\section*{Logarithmic recovery from a flat barrier distribution, and its offset}

\subsection*{Premises and conventions}

I consider a trapping layer that has been charged with electrons and is held, from the time $t=0$ on, at a constant absolute temperature $T$. I call a trap reacted once it has emitted its electron, and I write $N(t)$ for the expected number of reacted traps per unit area. Boltzmann's constant is $k$, the elementary charge is $q>0$, and $\ln$ is the natural logarithm. I work from four premises.

\begin{enumerate}
\item Each trap holds one electron at $t=0$ and empties by a first-order process, independently of the other traps.
\item A trap with barrier $E$ empties at the rate $\nu\exp(-E/kT)$. The attempt frequency $\nu$ is the same for all traps, and neither $\nu$ nor $E$ changes as the layer discharges.
\item An emitted electron leaves the layer. There is no recapture and no second path of loss.
\item The number of traps per unit area and unit barrier energy is a constant $g$ for $E_1\le E\le E_2$ and zero outside this band, with $0<E_1<E_2$.
\end{enumerate}

The initial number of stored electrons per unit area is then $N_0=g(E_2-E_1)$. The time constant of a trap is the inverse of its rate, so the fastest and the slowest time constants are
\begin{equation}\label{eq:tau}
\tau_1=\nu^{-1}e^{E_1/kT},\qquad \tau_2=\nu^{-1}e^{E_2/kT}.
\end{equation}
I measure time against each of them by the variables
\begin{equation}\label{eq:x}
x_1=\frac{t}{\tau_1},\qquad x_2=\frac{t}{\tau_2},\qquad
\ln\frac{x_1}{x_2}=\frac{E_2-E_1}{kT}.
\end{equation}
For $t>0$ they satisfy $x_1>x_2>0$, and their ratio does not depend on time.

\subsection*{From one trap to the whole band}

Let $f(E,t)$ be the probability that a trap with barrier $E$ is still filled. By the first three premises it obeys
\begin{equation}\label{eq:rate}
\frac{\partial f}{\partial t}=-\nu e^{-E/kT}f,\qquad f(E,0)=1.
\end{equation}
The coefficient is constant in time, so $f=\exp(-\nu t\,e^{-E/kT})$. The probability of having reacted is $1-f$. Expected numbers add, and the fourth premise gives
\begin{equation}\label{eq:sum}
N(t)=g\int_{E_1}^{E_2}\left[1-\exp\left(-\nu t\,e^{-E/kT}\right)\right]dE .
\end{equation}
The integrand increases with $t$ at every $E$, so $N$ rises strictly, from $0$ towards $N_0$.

For comparison I define the demarcation energy as the barrier whose time constant equals the elapsed time,
\begin{equation}\label{eq:Ed}
E_d(t)=kT\ln(\nu t).
\end{equation}
The sharp demarcation rule counts every trap below $E_d$ as empty and every trap above it as filled. For $\tau_1\le t\le\tau_2$ the energy $E_d$ lies in the band, and the rule gives
\begin{equation}\label{eq:sharp}
N_d(t)=g\left[kT\ln(\nu t)-E_1\right].
\end{equation}
The quantity I have to find is the difference between \eqref{eq:sum} and \eqref{eq:sharp}.

\subsection*{The integral in closed form}

At fixed $t>0$ I substitute $u=\nu t\,e^{-E/kT}$, the elapsed time in units of the trap's own time constant. Then $dE=-kT\,du/u$. The lower limit $E_1$ goes to $u=x_1$ and the upper limit $E_2$ goes to $u=x_2$. Exchanging the limits absorbs the minus sign:
\begin{equation}\label{eq:sub}
N(t)=gkT\int_{x_2}^{x_1}\frac{1-e^{-u}}{u}\,du .
\end{equation}
For $x>0$ I introduce two functions,
\begin{equation}\label{eq:defs}
\mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du,\qquad
J(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .
\end{equation}
The first integral converges because its integrand tends to $1$ as $u\to0$, and the second because of the exponential. The function $J$ is the exponential integral of order one; I use this letter to keep it apart from the barrier $E_1$. Equation \eqref{eq:sub} becomes
\begin{equation}\label{eq:closed}
N(t)=gkT\left[\mathrm{Ein}(x_1)-\mathrm{Ein}(x_2)\right].
\end{equation}

I also need a bound on each function. For $u>0$ one has $0<1-e^{-u}<u$, so the integrand of $\mathrm{Ein}$ lies between $0$ and $1$. In the integrand of $J$, the factor $1/u$ is smaller than $1/x$ for $u>x$. Integrating these inequalities, I obtain
\begin{equation}\label{eq:bounds}
0<\mathrm{Ein}(x)<x,\qquad 0<J(x)<\frac{e^{-x}}{x}.
\end{equation}
The first bound controls the slow edge of the band when $x_2$ is small. For the fast edge, where $x_1$ is large, I have to separate the growing part of $\mathrm{Ein}(x_1)$ from a part that the second bound controls.

\subsection*{How Euler's constant enters}

I differentiate the combination $\mathrm{Ein}(x)-\ln x-J(x)$, using \eqref{eq:defs}:
\begin{equation}\label{eq:const}
\frac{d}{dx}\left[\mathrm{Ein}(x)-\ln x-J(x)\right]
=\frac{1-e^{-x}}{x}-\frac1x+\frac{e^{-x}}{x}=0 .
\end{equation}
The combination is therefore constant on $x>0$, and equal to its value $\mathrm{Ein}(1)-J(1)$ at $x=1$. To identify this value I start from the definition of Euler's constant,
\begin{equation}\label{eq:gdef}
\gamma=\lim_{n\to\infty}\left(H_n-\ln n\right)=0.5772\ldots,\qquad
H_n=\sum_{m=1}^{n}\frac1m .
\end{equation}
The geometric sum $1+y+\dots+y^{n-1}=(1-y^n)/(1-y)$, integrated term by term from $0$ to $1$, gives $H_n$. With $y=1-u/n$ this reads
\begin{equation}\label{eq:Hn}
H_n=\int_0^n\frac{1-(1-u/n)^n}{u}\,du .
\end{equation}
I split the range at $u=1$ and subtract $\ln n=\int_1^n du/u$, which cancels the term $1/u$ in the upper part:
\begin{equation}\label{eq:split}
H_n-\ln n=\int_0^1\frac{1-(1-u/n)^n}{u}\,du-\int_1^n\frac{(1-u/n)^n}{u}\,du .
\end{equation}
At each fixed $u$ the power $(1-u/n)^n$ tends to $e^{-u}$. By Bernoulli's inequality, $(1-u/n)^n\ge1-u$, the first integrand lies between $0$ and $1$. Since $1-u/n\le e^{-u/n}$, the second integrand, continued by zero beyond $u=n$, lies between $0$ and $e^{-u}/u$. Both bounds are integrable and independent of $n$, so the dominated convergence theorem lets me take the limit under the integrals. The result is
\begin{equation}\label{eq:gam}
\gamma=\mathrm{Ein}(1)-J(1).
\end{equation}
Together with \eqref{eq:const} this proves, for every $x>0$,
\begin{equation}\label{eq:ident}
\mathrm{Ein}(x)=\ln x+\gamma+J(x).
\end{equation}

\subsection*{The logarithmic law and its window}

I insert \eqref{eq:ident} for the first term of \eqref{eq:closed} and leave the second term as it stands. By \eqref{eq:tau} and \eqref{eq:x}, $kT\ln x_1=kT\ln(\nu t)-E_1$. Hence, for all $t>0$,
\begin{equation}\label{eq:full}
N(t)=g\left[kT\bigl(\ln(\nu t)+\gamma\bigr)-E_1\right]+gkT\,R(t),
\end{equation}
with the remainder
\begin{equation}\label{eq:R}
R(t)=J(x_1)-\mathrm{Ein}(x_2).
\end{equation}
No term has been dropped so far. The remainder is the difference of two positive terms, one from each edge of the band, and \eqref{eq:bounds} encloses it:
\begin{equation}\label{eq:Rb}
-\frac{t}{\tau_2}<R(t)<\frac{\tau_1}{t}\,e^{-t/\tau_1}.
\end{equation}
Both bounds tend to zero when $t/\tau_1\to\infty$ and $t/\tau_2\to0$. Between the fastest and the slowest time constants I therefore have the logarithmic law
\begin{equation}\label{eq:law}
\boxed{\,N(t)\simeq g\left[kT\bigl(\ln(\nu t)+\gamma\bigr)-E_1\right],
\qquad \tau_1\ll t\ll\tau_2 .\,}
\end{equation}
It has the form of the sharp count \eqref{eq:sharp}, with $E_d$ replaced by
\begin{equation}\label{eq:Estar}
E^*(t)=E_d(t)+\gamma kT=kT\ln\left(e^{\gamma}\nu t\right).
\end{equation}
The offset $\gamma kT$ is exact in the following sense: $(N-N_d)/gkT$ equals $\gamma+R$, and $R$ vanishes in the double limit just taken, so any other constant in place of $\gamma$ would leave an error that does not vanish.

To turn the strong inequalities into a definite range, I choose a tolerance $\delta$ with $0<\delta\le1/e$. If $x_1\ge\ln(1/\delta)$, then $x_1\ge1$ and $e^{-x_1}\le\delta$, so the upper bound in \eqref{eq:Rb} is at most $\delta$. If $x_2\le\delta$, the lower bound is at least $-\delta$. Thus the error of \eqref{eq:law} is less than $\delta\,gkT$ in magnitude throughout the window
\begin{equation}\label{eq:window}
\tau_1\ln\frac1\delta\le t\le\delta\,\tau_2 .
\end{equation}
By \eqref{eq:x}, this window exists if the band is wide enough:
\begin{equation}\label{eq:width}
\frac{E_2-E_1}{kT}\ge\ln\left(\frac1\delta\ln\frac1\delta\right).
\end{equation}
For $\delta=0.01$ the band must span at least $6.13\,kT$. The four premises and \eqref{eq:window} make up the range of validity of the law at this tolerance.

\subsection*{The offset as a balance of two areas}

I can locate the traps that the sharp rule miscounts by measuring the barrier from the demarcation energy, $z=(E-E_d)/kT$. Then $u=e^{-z}$, and the probability of having reacted is
\begin{equation}\label{eq:P}
P(z)=1-\exp\left(-e^{-z}\right).
\end{equation}
Time does not appear separately in $P$. The boundary between empty and filled traps is thus a front of fixed shape, which moves up the energy axis by $kT$ for each unit of $\ln t$. The sharp rule replaces $P$ by $1$ for $z<0$ and by $0$ for $z>0$, and so makes two errors of opposite sign. It omits the traps above $E_d$ that have already reacted, and it includes the traps below $E_d$ that are still filled. On an unbounded energy axis, and in units of $gkT$, the substitution $u=e^{-z}$ gives these two numbers as
\begin{equation}\label{eq:areas}
\begin{aligned}
\int_0^\infty P\,dz&=\mathrm{Ein}(1)=0.7966,\\
\int_{-\infty}^0(1-P)\,dz&=J(1)=0.2194.
\end{aligned}
\end{equation}
The first is the larger, and by \eqref{eq:gam} the excess is $\gamma$. This fixes the sign of the correction: more charge has left than the sharp rule counts. In the finite band, for $\tau_1\le t\le\tau_2$, the variable $z$ runs from $-\ln x_1$ to $-\ln x_2$. The two areas shrink to $\mathrm{Ein}(1)-\mathrm{Ein}(x_2)$ and $J(1)-J(x_1)$, whose difference is $\gamma+R$. The remainder therefore consists of the two tails of the front that the band edges cut off.

The position and width of the front follow from its negative slope,
\begin{equation}\label{eq:w}
w(z)=-\frac{dP}{dz}=e^{-z}\exp\left(-e^{-z}\right),
\end{equation}
which is positive and has unit integral, because $P$ falls from $1$ to $0$. I integrate $zw$ by parts on each half axis, using $-P$ as the antiderivative of $w$ for $z>0$ and $1-P$ for $z<0$. The boundary terms vanish, and what remains is the difference of the areas \eqref{eq:areas}. The mean of $z$ is thus $\gamma$, and $E^*$ is the centroid of the front. For the width I use the generating function
\begin{equation}\label{eq:gen}
\int_{-\infty}^{\infty}e^{sz}w(z)\,dz=\int_0^\infty u^{-s}e^{-u}\,du=\Gamma(1-s),\qquad s<1 .
\end{equation}
The variance is the second derivative of $\ln\Gamma(1-s)$ at $s=0$, which by the series of the trigamma function is $\sum_{m\ge1}m^{-2}=\pi^2/6$. The front has the standard deviation $\pi kT/\sqrt6$ in energy.

At $E_d$ itself the reacted fraction is $P(0)=1-1/e=0.632$. Half of the traps have reacted at $z=-\ln\ln2=0.367$, which is less than $\gamma$. A step placed at the half-reacted energy would therefore still count too few traps in the double limit; the step that preserves the count stands at the centroid.

\subsection*{Slope, and the two ends of the curve}

Since $x_1$ and $x_2$ are both proportional to $t$, differentiating \eqref{eq:closed} with respect to $\ln t$ gives
\begin{equation}\label{eq:slope}
\frac{dN}{d\ln t}=gkT\left(e^{-x_2}-e^{-x_1}\right).
\end{equation}
In the window \eqref{eq:window} I have $1-\delta\le e^{-x_2}<1$ and $0<e^{-x_1}\le\delta$, so the slope lies between $(1-2\delta)gkT$ and $gkT$. The logarithmic law assigns the loss $gkT\ln10$ to each decade of time. This slope contains neither $\nu$ nor $E_1$ nor $\gamma$; these enter through the time at which the straight line \eqref{eq:law}, continued backwards, reaches zero:
\begin{equation}\label{eq:t0}
t_0=e^{-\gamma}\tau_1=0.5615\,\tau_1,\qquad
N(t)\simeq gkT\ln\frac{t}{t_0}.
\end{equation}

The full curve does not pass through zero at $t_0$. Dividing \eqref{eq:slope} by $t$ and letting $t\to0$, I find the finite initial rate $gkT(1/\tau_1-1/\tau_2)$, so the loss starts linearly in time. For the late end I apply \eqref{eq:ident} to both terms of \eqref{eq:closed}. The constants cancel, the logarithms combine by \eqref{eq:x} into $N_0$, and
\begin{equation}\label{eq:left}
N(t)=N_0-gkT\left[J(x_2)-J(x_1)\right].
\end{equation}
By \eqref{eq:bounds} the number still stored is less than $gkT\,e^{-x_2}/x_2$, so it decays at least exponentially beyond $\tau_2$. Inside the window the number still stored is $g(E_2-E^*)$, to within $\delta\,gkT$, and it falls linearly in $\ln t$. This fall is the logarithmic recovery of the layer towards its uncharged state.

\subsection*{Time to a given loss}

I define the lifetime as the time at which $N$ reaches a prescribed value $N_c$, with $0<N_c<N_0$. It is unique because $N$ rises strictly. Solving \eqref{eq:law} and \eqref{eq:sharp} in turn for the time, I get the two projections
\begin{equation}\label{eq:tc}
t_c=\frac1\nu\exp\left(\frac{E_1+N_c/g}{kT}-\gamma\right),\qquad
t_d=e^{\gamma}\,t_c .
\end{equation}
To bound the error of $t_c$, I write \eqref{eq:full} as $N(t)-N_c=gkT[\ln(t/t_c)+R(t)]$. Suppose that $t_ce^{-\delta}$ and $t_ce^{\delta}$ both lie in the window. Then $|R|<\delta$ at these two times, so $N-N_c$ is negative at the first and positive at the second, and the lifetime lies between them. For given $\nu$, $g$ and $E_1$, the sharp rule projects a time longer than $t_c$ by the factor $e^\gamma=1.781$, whatever the temperature and the criterion.

If I add the premise that $\nu$, $g$ and the band edges do not depend on temperature, \eqref{eq:tc} is an Arrhenius law, with
\begin{equation}\label{eq:arr}
\frac{d\ln t_c}{d(1/kT)}=E_1+\frac{N_c}{g}.
\end{equation}
The activation energy grows with the chosen criterion and is untouched by the offset, which changes the prefactor from $1/\nu$ to $e^{-\gamma}/\nu$. By \eqref{eq:Estar}, the sharp rule with $e^\gamma\nu$ in place of $\nu$ coincides with the logarithmic law. A straight line fitted to $N$ against $\ln t$ inside the window thus already contains the offset, and its extrapolation within the window needs no further factor. The offset does matter when I convert the fitted intercept into a barrier: \eqref{eq:t0} gives $E_1=kT\ln(\nu t_0)+\gamma kT$, whereas the sharp rule would return a value lower by $\gamma kT$.

\subsection*{From lost electrons to threshold voltage}

I take a planar stack of channel, tunnel oxide, nitride trapping layer, blocking dielectric and gate. The nitride has thickness $d_N$ and relative permittivity $\epsilon_N$, and the blocking dielectric has $d_B$ and $\epsilon_B$. I assume that traps of every barrier are spread uniformly through the nitride and that all other charge in the dielectrics is fixed. I define threshold by a fixed surface potential of the channel, and hence by a fixed field on the channel side of the stack.

Consider a sheet of $\sigma$ electrons per unit area in the nitride, at a distance $\xi$ from the blocking dielectric. At threshold the field between the channel and the sheet is the same as without the sheet. By Gauss's law the displacement between the sheet and the gate must then change by $q\sigma$, in the sense that requires a more positive gate. The threshold voltage rises by $q\sigma(d_B/\epsilon_B+\xi/\epsilon_N)/\epsilon_0$, where $\epsilon_0$ is the vacuum permittivity. The contributions of the sheets add, and the mean of $\xi$ over the layer is $d_N/2$. The fall of the threshold voltage since $t=0$, which I count as positive, is therefore
\begin{equation}\label{eq:V}
V(t)=\frac{q\ell}{\epsilon_0}\,N(t),\qquad
\ell=\frac{d_B}{\epsilon_B}+\frac{d_N}{2\epsilon_N}.
\end{equation}

\subsection*{Illustration: a model nitride layer at $85\,^\circ$C}

I hold a model silicon nitride trapping layer at $85\,^\circ$C, so that $T=358.15$ K and $kT=30.86$ meV. All its parameters are assumed, and the results below are the model's. For the traps I assume $\nu=1.0 \times 10^{13}$ s$^{-1}$, $E_1=1.1$ eV, $E_2=1.8$ eV and $g=1.0 \times 10^{13}$ cm$^{-2}$\,eV$^{-1}$. For the stack I assume $d_N=6$ nm, $\epsilon_N=7$, $d_B=6$ nm and $\epsilon_B=4$.

These values give $\ell=1.93$ nm and $N_0=7.0 \times 10^{12}$ cm$^{-2}$, so the stored charge initially raises the threshold by $2.44$ V. The extreme time constants are $\tau_1=301$ s and $\tau_2=2.13 \times 10^{12}$ s. The band spans $22.7\,kT$, which satisfies \eqref{eq:width} for $\delta=0.01$, and the window runs from $1390$ s to $2.13 \times 10^{10}$ s. Inside it the logarithmic law gives $V$ to within $1.08$ mV.

The law has a slope of $248$ mV per decade and the intercept $t_0=169$ s. The offset of the demarcation energy is $\gamma kT=17.8$ meV. It corresponds to $1.78 \times 10^{11}$ electrons per cm$^2$, or $62.2$ mV of threshold voltage. In the table I convert three counts into voltages by \eqref{eq:V}: the full result \eqref{eq:left} gives $V$, the logarithmic law \eqref{eq:law} gives $V_{\log}$, and the sharp count \eqref{eq:sharp} gives $V_d$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $V$ (mV) & $V_{\log}$ (mV) & $V_d$ (mV) & $V-V_d$ (mV)\\
\hline
$500$ & $125.3$ & $116.8$ & $54.6$ & $70.7$\\
$1.0 \times 10^{4}$ & $439.4$ & $439.4$ & $377.2$ & $62.2$\\
$1.0 \times 10^{8}$ & $1431.4$ & $1431.4$ & $1369.2$ & $62.2$\\
$1.0 \times 10^{12}$ & $2378.3$ & $2423.4$ & $2361.2$ & $17.0$\\
\hline
\end{tabular}
\end{center}

The two middle rows lie inside the window, and there $V-V_d$ reproduces the offset. The first row lies before the window, where the term $J(x_1)$ lifts $V$ above the logarithmic law. The last row lies beyond it, where the term $\mathrm{Ein}(x_2)$ pulls $V$ below the law.

Over what range of times does the offset $\gamma kT$ account for the error of the sharp rule? I plot $V-V_d$ for the model layer at $85\,^\circ$C from $\tau_1$ to $\tau_2$, the range in which \eqref{eq:sharp} applies, and mark the rows of the table and the ends of the window for $\delta=0.01$. Throughout the window the difference stays within $1.08$ mV of the offset of $62.2$ mV; it rises above this plateau towards $\tau_1$, and it falls below it towards $\tau_2$, changing sign shortly before that time.

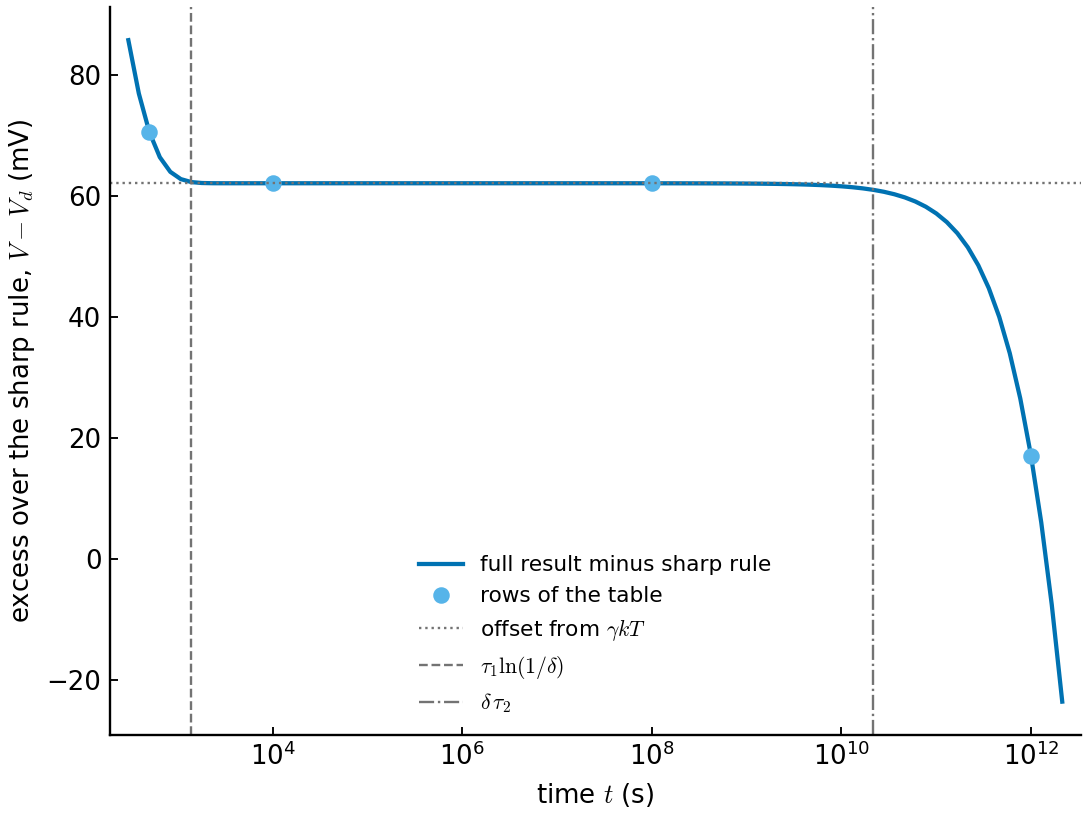

Finally I set the lifetime criterion at a threshold loss of $1.5$ V, to be compared with a target of ten years of $365.25$ days. By \eqref{eq:V} the criterion means $N_c=4.30 \times 10^{12}$ cm$^{-2}$, and the activation energy \eqref{eq:arr} is $1.53$ eV. Equation \eqref{eq:tc} gives $t_c=5.99$ years, with $t_ce^{\pm\delta}$ inside the window, and solving the full expression \eqref{eq:left} numerically gives $5.99$ years. The sharp rule gives $t_d=10.7$ years. The model layer thus reaches the criterion before the ten-year target, while the projection without the offset $\gamma kT$ places the crossing after it.